# Choosing μ for two trapped electrons

Two electrons of opposite spin sit in a harmonic trap with $\hbar\omega = 2$ aJ. Their repulsion is split at a range of about $1/\mu$: the long-range part, proportional to $\mathrm{erf}(\mu r)/r$, acts on the wavefunction, and a density functional supplies the rest. Short-range exchange comes from the uniform-gas formula, while short-range correlation is kept exact. Which $\mu$ should you set for a single determinant, and which if more determinants are affordable?

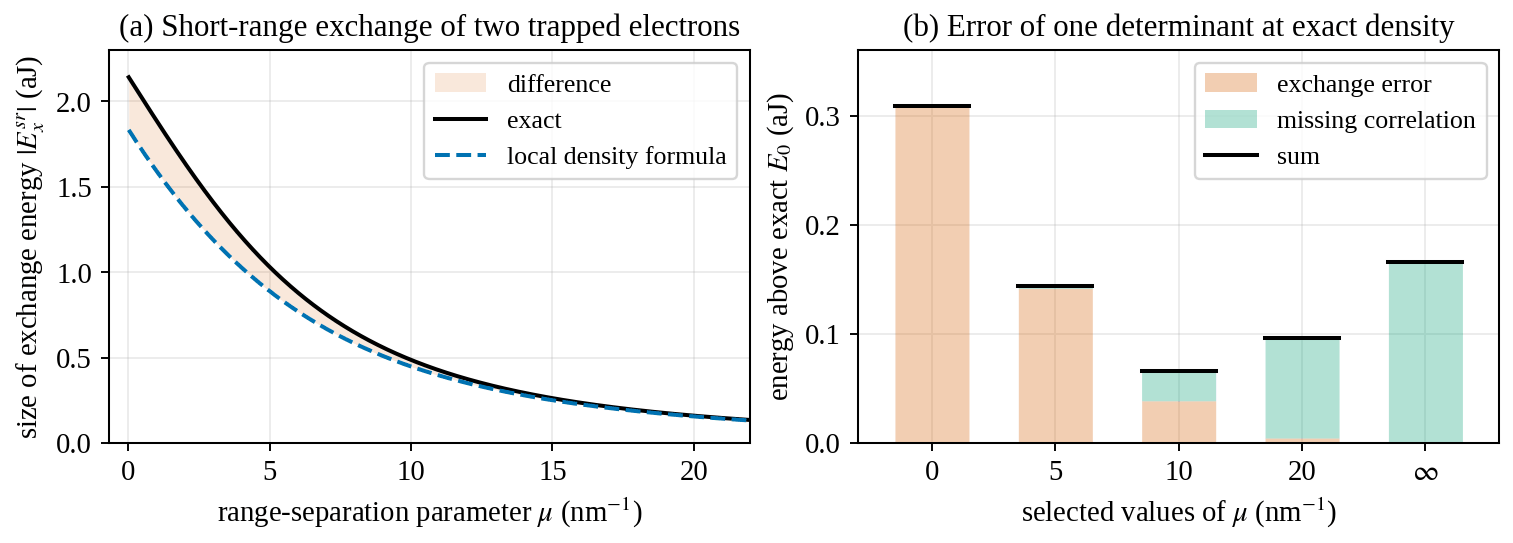

The first energy column is read from the black curve in panel (a), to about 0.02 aJ. The next is the orange height in panel (b), to about 0.005 aJ. The last column is orange divided by exact exchange. The table covers exchange only; the teal and the black lines are to be judged in panel (b) itself.

| $\mu$ (nm⁻¹) | Exact short-range exchange (aJ) | Exchange error (aJ) | Relative exchange error |
|---|---:|---:|---:|
| 0 | 2.14 | 0.31 | 14 % |
| 5 | 1.03 | 0.14 | 14 % |
| 10 | 0.49 | 0.04 | 8 % |
| 20 | 0.16 | 0.005 | 3 % |
| ∞ | 0 | 0 | – |

**The first gain is not a better formula.** From $\mu = 0$ to 5 nm⁻¹ the orange bar shrinks by more than half, yet the relative error is about the same at both settings. The local formula is simply given less exchange to describe. Only at larger $\mu$ does it also become more accurate for the part it still handles.

**For one determinant,** the table alone would send you to ever larger $\mu$. Panel (b) stops you: take the setting under the lowest black line. Both colours are plainly visible in that bar, so the best setting is a compromise that removes neither error. Now compare the steps up to the black lines on either side. The left step is more than twice the right one, so if your setting may be off by a whole bar, err towards larger $\mu$. The five bars bracket the optimum but do not locate it between the settings drawn.

**For several determinants,** the choice changes. A full multideterminant treatment of the long-range part removes the teal and leaves the orange. With a tolerance of 0.01 aJ, the table makes 20 nm⁻¹ the smallest setting that qualifies. The colours of that bar show what the choice demands: almost all of it is teal, so it qualifies only with the better wavefunction. At 5 nm⁻¹ the teal is a sliver, and the same extra work would gain almost nothing.

These choices apply to this trap, with energies evaluated at the exact density rather than reoptimised for each $\mu$. An approximate short-range correlation functional would add its own error and could move the optimum.